\textbf{Question.} I am modelling light emitted by metal atoms in a sputter-deposition plasma. My line ends on a level that itself decays. The resolvent gives the upper level a complex pole with decay rate $\Gamma_a$. Why does the lower level's rate $\Gamma_b$ enter the line width? Is there a small solvable model that shows it?

\bigskip

\textbf{Answer.} Take an atom at rest, without collisions, with levels $a$, $b$, $g$ in descending energy and $g$ stable. It emits photon 1 on $a\to b$ and photon 2 on $b\to g$, each into its own continuum. Label the photons by their detunings
\begin{equation}
x=\omega_1-\frac{E_a-E_b}{\hbar},\qquad y=\omega_2-\frac{E_b-E_g}{\hbar}.
\end{equation}
Measured from $E_a/\hbar$, the states $|a\rangle$, $|b,x\rangle$, $|g,x,y\rangle$ have frequencies $0$, $x$, $x+y$. With delta-normalised continua, let the couplings be constant:
\begin{equation}
\frac{\langle b,x|V|a\rangle}{\hbar}=\sqrt{\frac{\Gamma_a}{2\pi}},\qquad
\frac{\langle g,x',y|V|b,x\rangle}{\hbar}=\sqrt{\frac{\Gamma_b}{2\pi}}\,\delta(x-x').
\end{equation}
The detunings run from $-\Lambda_j$ to $r_j\Lambda_j$, with $j=a$ for $x$ and $j=b$ for $y$. Let $\Lambda_b\to\infty$ first, then $\Lambda_a\to\infty$, at fixed $r_j$.

\textbf{The poles.} For $\mathrm{Im}\,z>0$, the self-energy of $b$ divided by $\hbar$ is
\begin{equation}
\frac{\Gamma_b}{2\pi}\int_{-\Lambda_b}^{r_b\Lambda_b}\frac{dy}{z-y}
=\frac{\Gamma_b}{2\pi}\ln\frac{z+\Lambda_b}{z-r_b\Lambda_b}\;\to\;\zeta_b,
\end{equation}
\begin{equation}
\zeta_j=\Delta_j-\frac{i\Gamma_j}{2},\qquad \Delta_j=-\frac{\Gamma_j}{2\pi}\ln r_j .
\end{equation}
So $|b,x\rangle$ propagates with $1/(z-x-\zeta_b)$. The same integral over $x$, with $z-\zeta_b$ in place of $z$, gives $a$ the self-energy $\hbar\zeta_a$, hence
\begin{equation}
G_a(z)=\frac{1}{z-\zeta_a}.
\end{equation}
Continued into the lower half-plane, this has a second-sheet pole at $\zeta_a$, that is, at energy $E_a+\hbar\Delta_a-i\hbar\Gamma_a/2$. On the first sheet the imaginary part of the self-energy changes sign there, and no pole exists. Closing the contour below gives, for $t>0$,
\begin{equation}
c_a(t)=\frac{i}{2\pi}\int_{-\infty}^{\infty}d\omega\,e^{-i\omega t}G_a(\omega+i0)=e^{-i\Delta_a t-\Gamma_a t/2}.
\end{equation}

\textbf{The spectrum.} The resolvent element from $|a\rangle$ to $|g,x,y\rangle$ is
\begin{equation}
\frac{\sqrt{\Gamma_a\Gamma_b}}{2\pi}\,\frac{1}{(z-x-y)(z-x-\zeta_b)(z-\zeta_a)}.
\end{equation}
As $t\to\infty$ the real pole $z=x+y$ survives, and the joint probability density is
\begin{equation}
P(x,y)=\frac{\Gamma_a/2\pi}{(x+y-\Delta_a)^2+\Gamma_a^2/4}\;\frac{\Gamma_b/2\pi}{(y-\Delta_b)^2+\Gamma_b^2/4}.
\end{equation}
Thus $x+y$ and $y$ are independent Lorentzian variables of full width at half maximum (FWHM) $\Gamma_a$ and $\Gamma_b$. Photon 1 has their difference, $x=(x+y)-y$. Characteristic functions multiply, $e^{-\Gamma_a|s|/2}e^{-\Gamma_b|s|/2}$, so the widths add:
\begin{equation}
S(x)=\int_{-\infty}^{\infty} P\,dy=\frac{(\Gamma_a+\Gamma_b)/2\pi}{(x-\Delta_a+\Delta_b)^2+(\Gamma_a+\Gamma_b)^2/4}.
\end{equation}

\textbf{Numbers.} Assume lifetimes $1/\Gamma_a=100$ ns and $1/\Gamma_b=40$ ns, and band ratios $r_a=2$, $r_b=3$. After 50 ns, $|c_a|=0.779$.

\begin{center}
\begin{tabular}{lcc}
 & centre$/2\pi$ (MHz) & FWHM$/2\pi$ (MHz)\\
$x+y$ & $-0.176$ & $1.59$\\
photon 2, $y$ & $-0.696$ & $3.98$\\
photon 1, $x$ & $0.520$ & $5.57$
\end{tabular}
\end{center}

Numerical integration of $P$ over $y$, at a detuning $(\Gamma_a+\Gamma_b)/2$ above the centre of photon 1, gives 0.500 of the peak value.

How much does the decay of the lower level broaden photon 1? The plot shows the high-frequency side of the three symmetric lines in the table, each divided by its peak and measured from its own centre, for $1/\Gamma_a=100$ ns and $1/\Gamma_b=40$ ns. The curves for $x+y$, photon 2 and photon 1 reach half maximum at 0.796, 1.99 and 2.79 MHz, so the half-width of photon 1 is the sum of the other two.

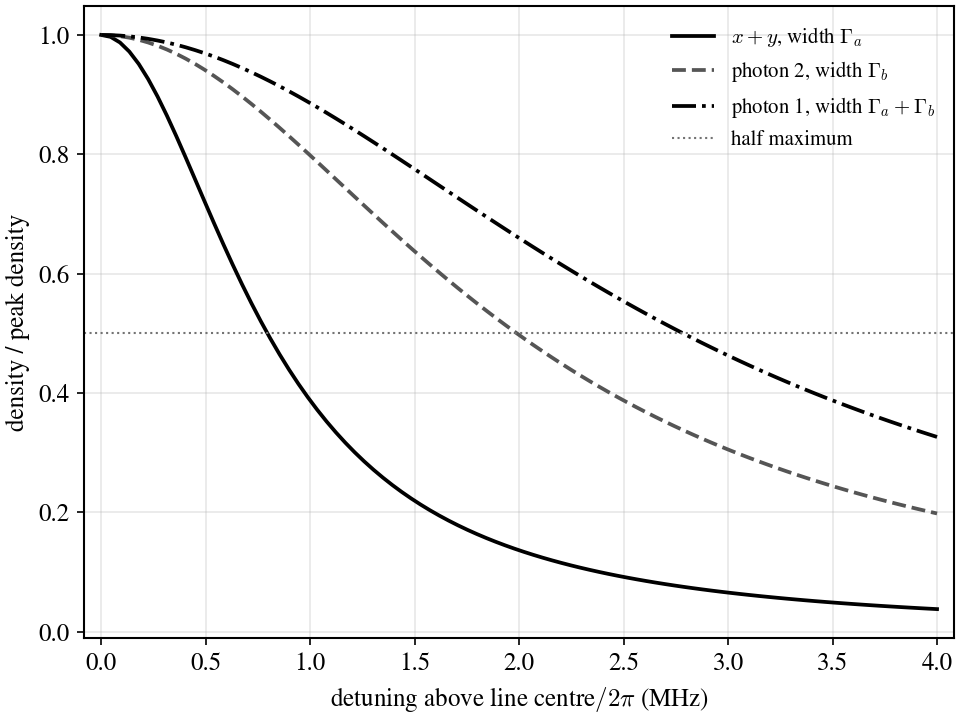

\textbf{Comparison with the general statement.} For a general self-energy $\hbar\sigma(z)$, a simple second-sheet pole solves $z_p=\sigma^{\rm II}(z_p)$ and has residue $1/[1-\sigma^{\rm II\prime}(z_p)]$. Here $\sigma^{\rm II}$ is constant, so the pole is explicit, its residue is 1, and the decay is exponential for all $t>0$. Photon 2 ends on a stable level and has the width $\Gamma_b$ of its one unstable level; photon 1 connects two unstable levels and has width $\Gamma_a+\Gamma_b$.